Dear colleague,

Consider an alumina replica line whose edge relaxes by diffusion along its length while the polymer around it is ashed. If the initial edge has an exponential covariance of correlation length $\xi$, its roughness variance is multiplied by $e^{q}\,\mathrm{erfc}(\sqrt q)$, with $q=2\nu t/\xi^2$. At large $q$ this factor falls as $t^{-1/2}$, so the rms roughness falls as $t^{-1/4}$. Here is the derivation, starting from the premises.

\textbf{Premises and conventions.} Let $x$ be the position along the line, and let $y(x,t)$ be the displacement of one edge from its mean straight line after an ashing time $t$. Angle brackets denote an average over an ensemble of lines prepared alike. The model rests on three premises.
\begin{enumerate}
\item The edge is single-valued and so long that its ends play no part; $x$ runs from $-\infty$ to $\infty$.
\item During ashing the edge obeys
\begin{equation}
\frac{\partial y}{\partial t}=\nu\,\frac{\partial^2 y}{\partial x^2},\qquad \nu>0,
\label{eq:relax}
\end{equation}
with a constant $\nu$, a length squared per time. There is no noise term: the transfer adds no roughness of its own.
\item The initial edge $y_0(x)=y(x,0)$ has zero mean and the stationary covariance
\begin{equation}
C_0(r)=\langle y_0(x)\,y_0(x+r)\rangle=\sigma_0^2\,e^{-|r|/\xi}.
\label{eq:c0}
\end{equation}
\end{enumerate}
The quantity we want is the variance $\sigma^2(t)=\langle y(x,t)^2\rangle$; $\sigma$ is one standard deviation of one edge.

To see what equation (\ref{eq:relax}) does, insert $y=A(t)\cos kx$. It gives $\dot A=-\nu k^2A$, hence $A(t)=A(0)\,e^{-\nu k^2t}$. A wave of half the wavelength therefore decays at four times the rate, and the decay rate goes to zero as the wavelength grows. The rest of the calculation adds up these decays with the weights that the initial covariance prescribes.

\textbf{Solution for a given edge.} Define the kernel
\begin{equation}
G(s,t)=\frac{1}{\sqrt{4\pi\nu t}}\;e^{-s^2/(4\nu t)} .
\label{eq:kernel}
\end{equation}
Differentiation gives
\begin{equation}
\frac{\partial G}{\partial t}=\left(\frac{s^2}{4\nu t^2}-\frac{1}{2t}\right)G=\nu\,\frac{\partial^2G}{\partial s^2},
\end{equation}
so $G$ satisfies equation (\ref{eq:relax}). It has unit area and concentrates at $s=0$ as $t\to0$. The evolved edge is therefore
\begin{equation}
y(x,t)=\int_{-\infty}^{\infty}G(a,t)\,y_0(x-a)\,da ,
\label{eq:sol}
\end{equation}
and because $C_0$ is continuous, this tends to $y_0(x)$ in mean square as $t\to0$. In words, ashing replaces each edge position by a Gaussian average over its neighbours, with a standard deviation $\sqrt{2\nu t}$ along the line.

\textbf{Covariance after ashing.} Multiply two copies of equation (\ref{eq:sol}), one at $x$ and one at $x+r$, and average. The two initial positions are $x-a$ and $x+r-b$, which differ by $r-(b-a)$. With $s=b-a$,
\begin{equation}
C(r,t)=\int_{-\infty}^{\infty}H(s,t)\,C_0(r-s)\,ds,\qquad
H(s,t)=\int_{-\infty}^{\infty}G(a,t)\,G(a+s,t)\,da .
\label{eq:cov}
\end{equation}
The exponent in $H$ contains
\begin{equation}
a^2+(a+s)^2=2\left(a+\frac s2\right)^2+\frac{s^2}{2}.
\end{equation}
The integral over $a$ is then a Gaussian one with the value $\sqrt{2\pi\nu t}$, and division by $4\pi\nu t$ leaves
\begin{equation}
H(s,t)=\frac{1}{\sqrt{8\pi\nu t}}\;e^{-s^2/(8\nu t)} .
\label{eq:H}
\end{equation}
This is the kernel $G$ at the doubled time $2t$. The doubling arises because the variance contains the displacement twice, and it is the origin of the factor 2 in $q$.

\textbf{The variance.} Set $r=0$ in equation (\ref{eq:cov}). Both $H$ and $C_0$ are even in $s$, so
\begin{equation}
\sigma^2(t)=\frac{2\sigma_0^2}{\sqrt{8\pi\nu t}}\int_0^\infty
\exp\left(-\frac{s^2}{8\nu t}-\frac{s}{\xi}\right)ds .
\end{equation}
Now let
\begin{equation}
q=\frac{2\nu t}{\xi^2},\qquad s=2\sqrt q\,\xi\,v .
\end{equation}
Since $8\nu t=4q\xi^2$, the exponent becomes $-(v^2+2\sqrt q\,v)=q-(v+\sqrt q)^2$. The prefactor times $ds/dv$ is $2\sigma_0^2\cdot2\sqrt q\,\xi/(2\xi\sqrt{\pi q})=2\sigma_0^2/\sqrt\pi$. With $w=v+\sqrt q$,
\begin{equation}
\sigma^2(t)=\sigma_0^2\,e^{q}\,\frac{2}{\sqrt\pi}\int_{\sqrt q}^{\infty}e^{-w^2}dw .
\end{equation}
The integral with its factor $2/\sqrt\pi$ is the complementary error function, and so
\begin{equation}
\frac{\sigma^2(t)}{\sigma_0^2}=F(q)\equiv e^{q}\,\mathrm{erfc}(\sqrt q),\qquad q=\frac{2\nu t}{\xi^2}.
\label{eq:main}
\end{equation}

\textbf{The same result by wavelength.} Define the two-sided power spectrum by
\begin{equation}
S(k,t)=\int_{-\infty}^{\infty}C(r,t)\,e^{-ikr}\,dr,\qquad
\sigma^2(t)=\frac{1}{2\pi}\int_{-\infty}^{\infty}S(k,t)\,dk .
\end{equation}
The transform of equation (\ref{eq:c0}) is $2\sigma_0^2\xi/(1+k^2\xi^2)$, and that of $H$ is $e^{-2\nu k^2t}$. Equation (\ref{eq:cov}) is a convolution, so the transforms multiply:
\begin{equation}
S(k,t)=\frac{2\sigma_0^2\,\xi}{1+k^2\xi^2}\;e^{-2\nu k^2t}.
\label{eq:psd}
\end{equation}
With $u=k\xi$ the variance factor takes a second form,
\begin{equation}
F(q)=\frac1\pi\int_{-\infty}^{\infty}\frac{e^{-qu^2}}{1+u^2}\,du .
\label{eq:spec}
\end{equation}
This form shows that $F$ decreases steadily from $F(0)=1$ towards zero, because the integrand does so at every $u\neq0$. Each target ratio between 0 and 1 is thus reached at one value of $q$. At the start, the waves with $|k|<1/\xi$, whose wavelengths exceed $2\pi\xi$, carry the share $(2/\pi)\arctan 1=1/2$ of the variance.

\textbf{Late times.} For $u\neq0$ the denominator in equation (\ref{eq:spec}) obeys
\begin{equation}
1-u^2<\frac{1}{1+u^2}<1 .
\end{equation}
Multiply by $e^{-qu^2}/\pi$ and integrate, using $\int e^{-qu^2}du=\sqrt{\pi/q}$ and $\int u^2e^{-qu^2}du=\sqrt{\pi/q}\,/(2q)$ over the whole axis. The result is
\begin{equation}
\frac{1}{\sqrt{\pi q}}\left(1-\frac{1}{2q}\right)<F(q)<\frac{1}{\sqrt{\pi q}} .
\label{eq:bounds}
\end{equation}
The two bounds approach each other in ratio as $q\to\infty$. Hence
\begin{equation}
\sigma^2(t)\simeq\frac{\sigma_0^2}{\sqrt{\pi q}}=\frac{\sigma_0^2\,\xi}{\sqrt{2\pi\nu t}},\qquad
\sigma(t)\simeq\frac{\sigma_0}{(\pi q)^{1/4}} .
\label{eq:late}
\end{equation}
In this limit, halving the rms roughness multiplies the total ashing time by 16.

The power law comes from the long waves. By equation (\ref{eq:psd}), $S(0,t)=2\sigma_0^2\xi$ does not change with time, while the Gaussian factor confines the spectrum to a band in $k$ whose width shrinks as $t^{-1/2}$. A constant height times a shrinking width gives the variance its $t^{-1/2}$.

The exponent does not depend on the exponential form of $C_0$. Take any stationary initial covariance that is absolutely integrable with a nonzero integral. Equation (\ref{eq:H}) gives
\begin{equation}
\sqrt{8\pi\nu t}\;\sigma^2(t)=\int_{-\infty}^{\infty}e^{-s^2/(8\nu t)}\,C_0(s)\,ds\;\longrightarrow\;\int_{-\infty}^{\infty}C_0(s)\,ds
\end{equation}
as $t\to\infty$, by dominated convergence, since the exponential lies between 0 and 1 and tends to 1. For equation (\ref{eq:c0}) the right side is $2\sigma_0^2\xi$, which reproduces equation (\ref{eq:late}).

\textbf{Early times.} Expanding $e^q$ and $\mathrm{erfc}(\sqrt q)$ for small $q$ gives
\begin{equation}
F(q)=1-2\sqrt{\frac q\pi}+q+O(q^{3/2}).
\end{equation}
The loss starts as $\sqrt t$, with an infinite initial rate. Its source is the cusp of $C_0$ at $r=0$: averaging $1-|s|/\xi$ over $H$ gives $1-\sqrt{8\nu t/\pi}/\xi$, which is $1-2\sqrt{q/\pi}$. Short waves thus make the first part of the smoothing fast, and long waves make the last part slow.

\textbf{Slope and correlation length.} For $t>0$ the Gaussian factor in equation (\ref{eq:psd}) makes every moment of the spectrum finite, so the edge has mean-square derivatives of every order. Stationarity gives $\langle yy'\rangle=\frac12\,d\langle y^2\rangle/dx=0$, where a prime on $y$ means $\partial/\partial x$. One more derivative gives $\langle yy''\rangle=-\langle y'^2\rangle$. Equation (\ref{eq:relax}) then yields
\begin{equation}
\frac{d\sigma^2}{dt}=2\nu\langle yy''\rangle=-2\nu\langle y'^2\rangle .
\label{eq:balance}
\end{equation}
From equation (\ref{eq:main}), the product rule gives
\begin{equation}
\frac{dF}{dq}=F(q)-\frac{1}{\sqrt{\pi q}} .
\end{equation}
Because $dq/dt=2\nu/\xi^2$, the mean-square slope is
\begin{equation}
\langle y'^2\rangle=\frac{\sigma_0^2}{\xi^2}\left[\frac{1}{\sqrt{\pi q}}-F(q)\right].
\label{eq:slope}
\end{equation}
The upper bound in equation (\ref{eq:bounds}) makes the bracket positive, as a mean square requires.

The local decay exponent of the variance follows as well:
\begin{equation}
p(q)=-\frac{d\ln\sigma^2}{d\ln t}=\frac{q}{F(q)}\left[\frac{1}{\sqrt{\pi q}}-F(q)\right].
\label{eq:p}
\end{equation}
It tends to zero as $q\to0$. For large $q$, use the further bound $1/(1+u^2)\le1-u^2+u^4$ in equation (\ref{eq:spec}). Together with equation (\ref{eq:bounds}) it places the bracket between $(\pi q)^{-1/2}[1/(2q)-3/(4q^2)]$ and $(\pi q)^{-1/2}/(2q)$, so that $p\to1/2$. A measured $p$ therefore tells you how far the model edge has moved towards its late regime.

Finally, define an integral correlation length by
\begin{equation}
\ell(t)=\frac{1}{\sigma^2(t)}\int_0^\infty C(r,t)\,dr .
\end{equation}
The integral equals $S(0,t)/2=\sigma_0^2\xi$ at all times, hence
\begin{equation}
\ell(t)=\frac{\xi}{F(q)} .
\label{eq:ell}
\end{equation}
The integral correlation length grows in exact inverse proportion to the variance.

\textbf{A rate that changes during ashing.} If $\nu$ depends on time but not on $x$, introduce $\theta(t)=\int_0^t\nu(t')\,dt'$. Equation (\ref{eq:relax}) becomes $\partial y/\partial\theta=\partial^2y/\partial x^2$, and equation (\ref{eq:main}) holds with $q=2\theta/\xi^2$.

\textbf{Numerical illustration.} Take a model alumina replica line that is ashed for 600 s. Its parameters are assumed: an edge relaxation coefficient $\nu$ of 1 nm$^2$/s, a correlation length $\xi$ of 20 nm and an initial rms edge roughness $\sigma_0$ of 2 nm. The numbers below belong to this model. First,
\begin{equation}
q=\frac{2\nu t}{\xi^2}=3,\qquad F(q)=0.287.
\end{equation}
The rms roughness falls from 2 nm to $\sigma_0\sqrt{F}$, which is 1.07 nm. The late-time form $1/\sqrt{\pi q}$ would give a variance factor of 0.326, above the full result, as equation (\ref{eq:bounds}) demands. A single wave with $k=1/\xi$ would keep the fraction $e^{-q}$ of its variance, or 0.0498, which is less than the edge as a whole keeps.

The difference lies in the long waves. Integrating equation (\ref{eq:spec}) over $|u|<1$ and dividing by $F$ shows that wavelengths above $2\pi\xi$ now carry 99.3 percent of the remaining variance, against one half at the start. Equation (\ref{eq:ell}) gives an integral correlation length of 69.6 nm, equation (\ref{eq:slope}) an rms slope of 0.0196, and equation (\ref{eq:p}) a local exponent of 0.401, still below $1/2$.

For the ashing time that halves the initial rms roughness, solve $F(q)=1/4$ and use $t=q\xi^2/(2\nu)$: it is 14.0 minutes. Reducing the rms roughness to one quarter requires $F(q)=1/16$ and takes 268 minutes in total. The ratio of these two times is 19.1, more than the factor 16 of the late-time law.

Why does the ratio exceed the late-time value? The figure shows the rms roughness against ashing time, from the full result and from the late-time form $\sigma_0/(\pi q)^{1/4}$, with $\nu$ = 1 nm$^2$/s, $\xi$ = 20 nm and $\sigma_0$ = 2 nm held fixed. The full curve reaches $\sigma_0/2$ clearly earlier than the late-time form does, but at $\sigma_0/4$ the two nearly coincide, so the ratio of the two times is larger for the full result.

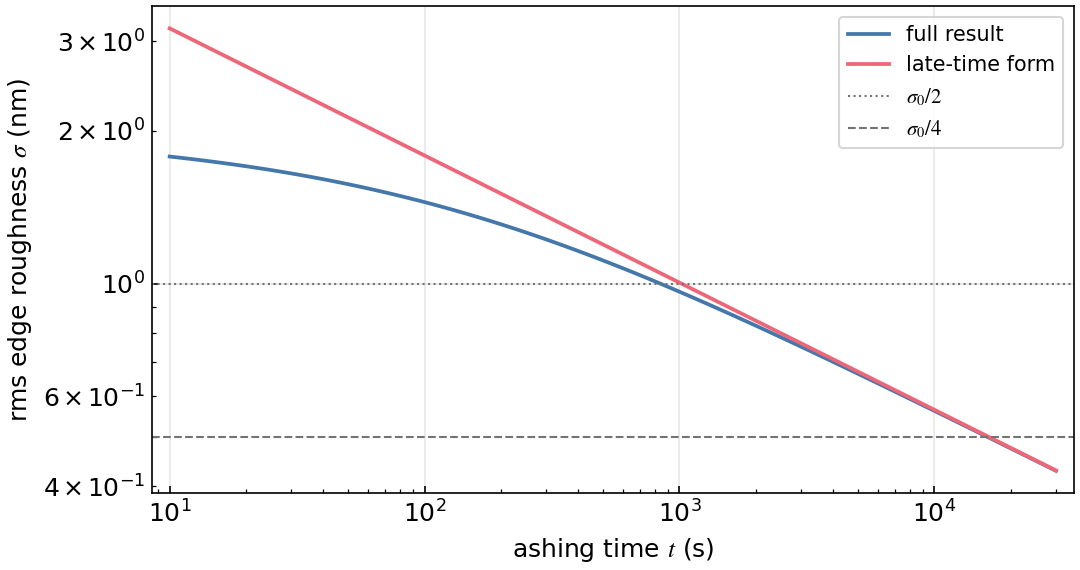

